\section{Counterdoping depth from an airborne boron surface dose}
\label{app:counterdoping}

Hydrogen fluoride that attacks boron-containing filter glass releases boron into the air stream as BF$_3$. Boron that settles on an n-type silicon wafer and is then driven in by heat acts as an acceptor and can convert the surface to p-type. This appendix derives the depth of the converted layer, the smallest dose that produces one, and the dependence of the depth on drive-in time.

\subsection{Premises and conventions}

The silicon fills the half-space $x\ge 0$, with its surface at $x=0$. The boron concentration $C(x,t)$ counts atoms per volume, and the dose $S$ counts atoms per area of this one surface. Time $t$ starts with the drive-in. The premises are as follows.

\begin{enumerate}
\item The boron flux in the silicon is $-D\,\partial C/\partial x$, with a diffusivity $D$ that is independent of position, time and concentration.
\item The surface is sealed during the drive-in: no boron enters or leaves through $x=0$.
\item At $t=0$ the whole dose $S$ lies in the silicon within a depth $\varepsilon$ of the surface, and the silicon holds no other boron. The main result is the limit $\varepsilon\to0$; a bound for finite $\varepsilon$ is derived below.
\item For $t>0$ the profile is smooth, and $C$ and $\partial C/\partial x$ vanish as $x\to\infty$ fast enough for the integrals below to converge and to be differentiated under the integral sign.
\item The donors have uniform density $N_D$. Their flux is proportional to their own concentration gradient, and the surface is sealed to them as well. A uniform density has no gradient, so it stays uniform.
\item Activation is full: each boron atom supplies one acceptor and each donor atom one donor. The net acceptor density is therefore $C-N_D$.
\end{enumerate}

A point is called p-type if $C>N_D$ and n-type if $C<N_D$. The junction is the metallurgical one, the depth $x_j>0$ at which $C=N_D$.

\subsection{From filter attack to surface dose}

The attack on the boron oxide component of the glass is represented by
\begin{equation}
\mathrm{B_2O_3+6\,HF\longrightarrow 2\,BF_3+3\,H_2O}.
\label{eq:cd-reaction}
\end{equation}
Both sides contain two B, three O, six H and six F atoms. Six HF molecules release two boron atoms, so three HF molecules are consumed per boron atom released.

Let $n_{\mathrm{HF}}$ be the number of HF molecules consumed in the filter by reaction~\eqref{eq:cd-reaction} per volume of air passing through it. HF consumed by other components of the glass is not counted. Suppose that all the boron released by this reaction enters the air, that the air carries no other boron, that none is lost on the way to the wafer, and that the air has the same temperature and pressure at filter and wafer. The airborne boron density at the wafer is then
\begin{equation}
n_{\mathrm B}=\frac{n_{\mathrm{HF}}}{3}.
\label{eq:cd-nb}
\end{equation}
The deposition velocity $v_d$ is defined as the retained boron flux to the surface divided by $n_{\mathrm B}$. It counts boron atoms, whatever molecule carries them, and it includes the probability of retention. For constant $v_d$ and $n_{\mathrm B}$, an initially boron-free surface exposed for a time $t_e$ collects
\begin{equation}
S=v_d\,n_{\mathrm B}\,t_e=\frac{v_d\,n_{\mathrm{HF}}\,t_e}{3}.
\label{eq:cd-dose}
\end{equation}
By the third premise, all of this dose enters the silicon.

\subsection{The boron profile}

Conservation of boron, combined with the flux law and constant $D$, gives
\begin{equation}
\frac{\partial C}{\partial t}=D\,\frac{\partial^2 C}{\partial x^2},\qquad
\left.\frac{\partial C}{\partial x}\right|_{x=0}=0 .
\label{eq:cd-pde}
\end{equation}
The zero-slope condition expresses the sealed surface. It suits the cosine transform
\begin{equation}
\hat C(k,t)=\int_0^\infty C(x,t)\cos(kx)\,dx .
\end{equation}
Differentiating with respect to time, inserting Eq.~\eqref{eq:cd-pde} and integrating by parts twice gives
\begin{equation}
\frac{\partial\hat C}{\partial t}
=D\left[\frac{\partial C}{\partial x}\cos(kx)+kC\sin(kx)\right]_{0}^{\infty}-Dk^2\hat C .
\end{equation}
The bracket vanishes at infinity by the fourth premise. At $x=0$ its first term vanishes because the slope is zero, and its second because $\sin 0=0$. What remains is an ordinary differential equation for each $k$, with the solution
\begin{equation}
\hat C(k,t)=\hat C(k,0)\,e^{-Dk^2t}.
\label{eq:cd-mode}
\end{equation}

The initial transform follows from the third premise. Since $0\le1-\cos(kx)\le k^2x^2/2$ and the initial boron lies within $0\le x\le\varepsilon$,
\begin{equation}
0\le S-\hat C(k,0)\le \frac{S k^2\varepsilon^2}{2}.
\label{eq:cd-initial}
\end{equation}
In the limit $\varepsilon\to0$ the initial transform equals $S$ for every $k$. The inverse cosine transform then gives
\begin{equation}
C(x,t)=\frac{2S}{\pi}\int_0^\infty e^{-Dtk^2}\cos(kx)\,dk .
\label{eq:cd-inverse}
\end{equation}

To evaluate the integral, define, for $a>0$,
\begin{equation}
J(x)=\int_0^\infty e^{-ak^2}\cos(kx)\,dk .
\end{equation}
Its derivative is
\begin{equation}
J'(x)=-\int_0^\infty k\,e^{-ak^2}\sin(kx)\,dk
=\left[\frac{e^{-ak^2}}{2a}\sin(kx)\right]_0^\infty-\frac{x}{2a}J(x)
=-\frac{x}{2a}J(x).
\end{equation}
The boundary term is zero at both ends. With the Gaussian integral $J(0)=\tfrac12\sqrt{\pi/a}$, the solution is
\begin{equation}
J(x)=\frac12\sqrt{\frac{\pi}{a}}\;e^{-x^2/(4a)} .
\label{eq:cd-gauss}
\end{equation}
Setting $a=Dt$ in Eq.~\eqref{eq:cd-inverse} yields the profile
\begin{equation}
C(x,t)=\frac{S}{\sqrt{\pi Dt}}\,\exp\!\left(-\frac{x^2}{4Dt}\right).
\label{eq:cd-profile}
\end{equation}

Two checks confirm it. The derivatives are
\begin{equation}
\frac{\partial C}{\partial t}=\left(\frac{x^2}{4Dt^2}-\frac{1}{2t}\right)C,
\qquad
\frac{\partial^2C}{\partial x^2}=\left(\frac{x^2}{4D^2t^2}-\frac{1}{2Dt}\right)C,
\end{equation}
so the diffusion equation holds, and the slope $-xC/(2Dt)$ vanishes at $x=0$. Integration over depth gives
\begin{equation}
\int_0^\infty C\,dx=\frac{S}{\sqrt{\pi Dt}}\cdot\frac{\sqrt{4\pi Dt}}{2}=S,
\end{equation}
so the sealed silicon retains the whole dose. The prefactor belongs to a source spreading into a half-space. A source of the same dose spreading equally to both sides would give half this concentration.

\subsection{Existence and depth of the junction}

Introduce the diffusion length $L$ and the ratio $r$ of the surface boron concentration to the donor density:
\begin{equation}
L=\sqrt{Dt},\qquad
r=\frac{C(0,t)}{N_D}=\frac{S}{N_D\sqrt{\pi Dt}} .
\label{eq:cd-ratio}
\end{equation}
Then $C(x,t)=rN_D\,e^{-x^2/(4L^2)}$, which decreases strictly with depth from $rN_D$ towards zero. Three cases follow.

\begin{itemize}
\item If $r>1$, the surface is p-type, and the continuous, strictly decreasing profile crosses $N_D$ at one depth.
\item If $r=1$, donors and acceptors balance at $x=0$, and every point with $x>0$ is n-type.
\item If $r<1$, the silicon is n-type at every depth, including the surface.
\end{itemize}
A p-type surface therefore exists if and only if
\begin{equation}
S>S_{\min}=N_D\sqrt{\pi Dt},
\label{eq:cd-threshold}
\end{equation}
and none remains when $S\le N_D\sqrt{\pi Dt}$.

For $r>1$ the junction condition is
\begin{equation}
r\,e^{-x_j^2/(4L^2)}=1
\quad\Longrightarrow\quad
\frac{x_j^2}{4L^2}=\ln r .
\end{equation}
The logarithm is positive, and the root with $x_j>0$ is
\begin{equation}
x_j=2\sqrt{Dt\,\ln\!\left[\frac{S}{N_D\sqrt{\pi Dt}}\right]} .
\label{eq:cd-depth}
\end{equation}
This is the counterdoping depth.

At fixed $Dt$ and $N_D$, a relative change in dose changes $\ln r$ by $dS/S$. Differentiating $x_j^2=4L^2\ln r$ then gives
\begin{equation}
\frac{dx_j}{x_j}=\frac{1}{2\ln r}\,\frac{dS}{S}.
\label{eq:cd-sensitivity}
\end{equation}
The relative sensitivity to dose grows without bound as $r$ approaches one from above, where the p-type layer disappears.

The net acceptor dose $Q$ of the converted layer is the integral of $C-N_D$ from the surface to the junction. With the substitution $y=x/(2L)$,
\begin{equation}
Q=\frac{2S}{\sqrt\pi}\int_0^{x_j/(2L)}e^{-y^2}dy-N_Dx_j
=S\,\mathrm{erf}\!\left(\sqrt{\ln r}\right)-N_Dx_j .
\label{eq:cd-net}
\end{equation}
It is smaller than $S$ for two reasons: part of the boron lies beyond the junction, and donors compensate part of the remainder.

\subsection{Growth and disappearance during the drive-in}

Continued diffusion spreads the boron but also lowers its surface concentration. To follow both effects, put $u=Dt$ and define
\begin{equation}
u_0=\frac{S^2}{\pi N_D^2}.
\end{equation}
Then $r=\sqrt{u_0/u}$, and Eq.~\eqref{eq:cd-depth} becomes
\begin{equation}
x_j^2=2u\ln\frac{u_0}{u},\qquad 0<u<u_0 .
\label{eq:cd-time}
\end{equation}
The first two derivatives of the right-hand side with respect to $u$ are
\begin{equation}
2\ln\frac{u_0}{u}-2,\qquad -\frac{2}{u}.
\end{equation}
The second derivative is negative throughout, so the zero of the first derivative at $u=u_0/e$ is the maximum. The deepest junction and the time at which it occurs are
\begin{equation}
x_{\max}=\sqrt{\frac{2u_0}{e}}=\frac{S}{N_D}\sqrt{\frac{2}{\pi e}},
\qquad
t_{\max}=\frac{S^2}{\pi e\,D N_D^2}.
\label{eq:cd-max}
\end{equation}
The greatest depth does not depend on $D$; the diffusivity sets the time needed to reach it. After $t_{\max}$ the junction retreats towards the surface, which it reaches at
\begin{equation}
t_0=e\,t_{\max}=\frac{S^2}{\pi D N_D^2}.
\label{eq:cd-end}
\end{equation}
From $t_0$ onwards no p-type surface remains. The boron is still present in full, but its concentration nowhere exceeds the donor density.

\subsection{Bound for a source of finite thickness}

Let $C_\varepsilon$ be the profile that evolves from an initial layer of thickness $\varepsilon$. Equations~\eqref{eq:cd-mode} and \eqref{eq:cd-initial}, with $|\cos(kx)|\le1$ in the inverse transform, give
\begin{equation}
|C_\varepsilon-C|\le\frac{S\varepsilon^2}{\pi}\int_0^\infty k^2e^{-Dtk^2}dk
=\frac{S\varepsilon^2}{4\sqrt\pi\,(Dt)^{3/2}}
=\eta\,C(0,t),\qquad \eta=\frac{\varepsilon^2}{4Dt}.
\label{eq:cd-film}
\end{equation}
Here the integral equals $\sqrt\pi/[4(Dt)^{3/2}]$, which follows by differentiating $J(0)$ with respect to $a$ and reversing the sign.

Suppose that $r\eta<1$ and $1+r\eta<r$. The surface value $C_\varepsilon(0,t)$ is at least $N_D(r-r\eta)$ and so exceeds $N_D$. Since $C_\varepsilon$ is continuous and vanishes at great depth, it equals $N_D$ at some depth $x_\varepsilon$. At any such depth Eq.~\eqref{eq:cd-film} requires
\begin{equation}
N_D(1-r\eta)\le C(x_\varepsilon,t)\le N_D(1+r\eta).
\end{equation}
Because $C$ decreases with depth, inverting Eq.~\eqref{eq:cd-profile} reverses the order of the limits:
\begin{equation}
2L\sqrt{\ln\frac{r}{1+r\eta}}\;\le\;x_\varepsilon\;\le\;2L\sqrt{\ln\frac{r}{1-r\eta}} .
\label{eq:cd-bracket}
\end{equation}
Both limits tend to $x_j$ as $\varepsilon\to0$. The bracket holds for any distribution of the dose within the initial layer.

\subsection{Numerical illustration: BF$_3$ from attacked filter glass}

Consider a model wafer downstream of a glass filter exposed to HF vapour. Reaction~\eqref{eq:cd-reaction} in the filter is assumed to consume $n_{\mathrm{HF}}=$ 9 × 10⁹ HF molecules per cm$^3$ of air, and the deposition velocity is assumed to be $v_d=$ 0.01 cm/s. The exposure lasts $t_e=$ 3 × 10⁴ s. The wafer has a donor density $N_D=$ 10¹⁶ cm$^{-3}$ and is then heated for $t=$ 3600 s with a sealed surface. The boron diffusivity during this step is assumed to be $D=$ 10⁻¹⁴ cm$^2$/s. The results belong to this model.

Equation~\eqref{eq:cd-nb} gives an airborne boron density of 3.00 × 10⁹ cm$^{-3}$, and Eq.~\eqref{eq:cd-dose} gives a dose $S=$ 9.00 × 10¹¹ cm$^{-2}$. The diffusion length is $L=$ 60 nm. The threshold dose from Eq.~\eqref{eq:cd-threshold} is $S_{\min}=$ 1.06 × 10¹¹ cm$^{-2}$, so that $r=S/S_{\min}=$ 8.46. This exceeds one, and the surface is p-type. Equation~\eqref{eq:cd-depth} gives
\begin{equation}
x_j=2L\sqrt{\ln r},
\end{equation}
which evaluates to a counterdoping depth of 175 nm. The net acceptor dose of the layer, from Eq.~\eqref{eq:cd-net}, is 6.90 × 10¹¹ cm$^{-2}$.

By Eq.~\eqref{eq:cd-sensitivity}, a small relative change in dose produces 0.234 times that relative change in depth. For an initial boron layer with an assumed thickness $\varepsilon=$ 2 nm, Eq.~\eqref{eq:cd-bracket} confines the junction to depths between 175.27 nm and 175.46 nm.

At the same diffusivity the junction would reach its greatest depth, 436 nm, after 9.49 × 10⁴ s and would vanish after 2.58 × 10⁵ s. The chosen drive-in ends before the maximum, so a longer one would at first deepen the p-type layer. For the chosen drive-in, the exposure that just reaches the threshold dose is $S_{\min}/(v_dn_{\mathrm B})=$ 3540 s. Under these model conditions, a wafer exposed for no longer than this has no p-type surface after the drive-in.

The depth of the p-type layer is plotted against the drive-in time for exposures of 1 × 10⁴ s, 2 × 10⁴ s and 3 × 10⁴ s, with $D=$ 10⁻¹⁴ cm$^2$/s, $N_D=$ 10¹⁶ cm$^{-3}$, $v_d=$ 0.01 cm/s and $n_{\mathrm{HF}}=$ 9 × 10⁹ cm$^{-3}$ held fixed; zero depth means that no p-type layer exists. Each layer deepens, passes through a maximum and then disappears, and a longer exposure makes the maximum deeper and later. The chosen drive-in, marked by the vertical line, ends before the maximum of all three curves.

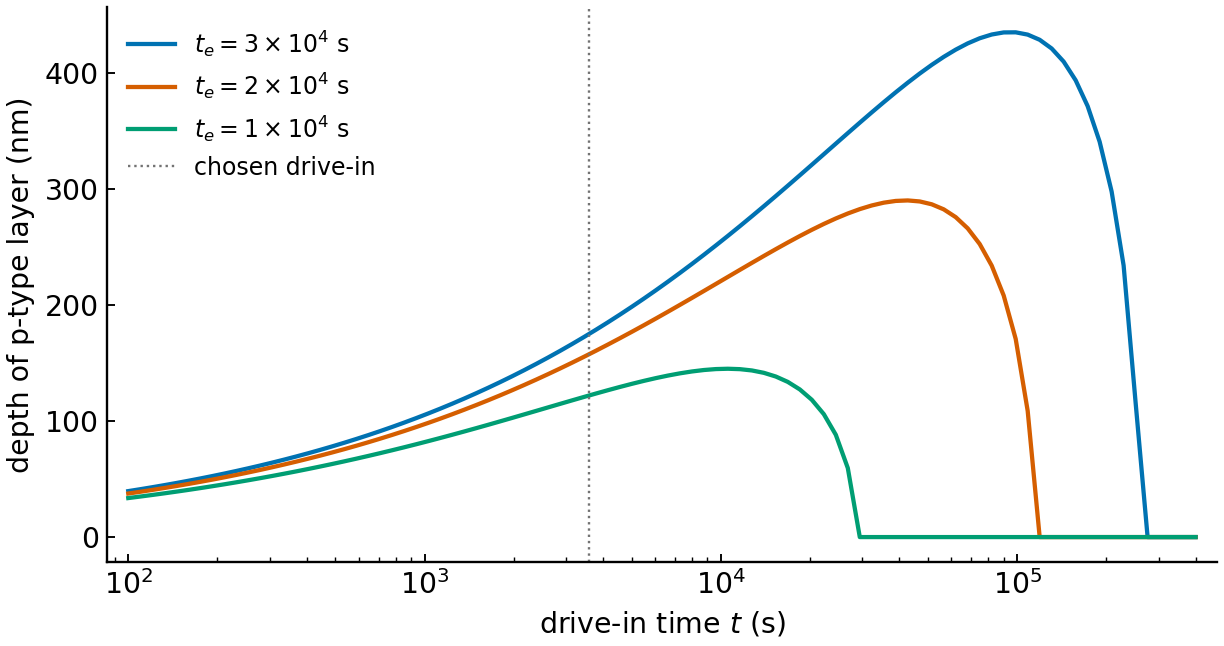

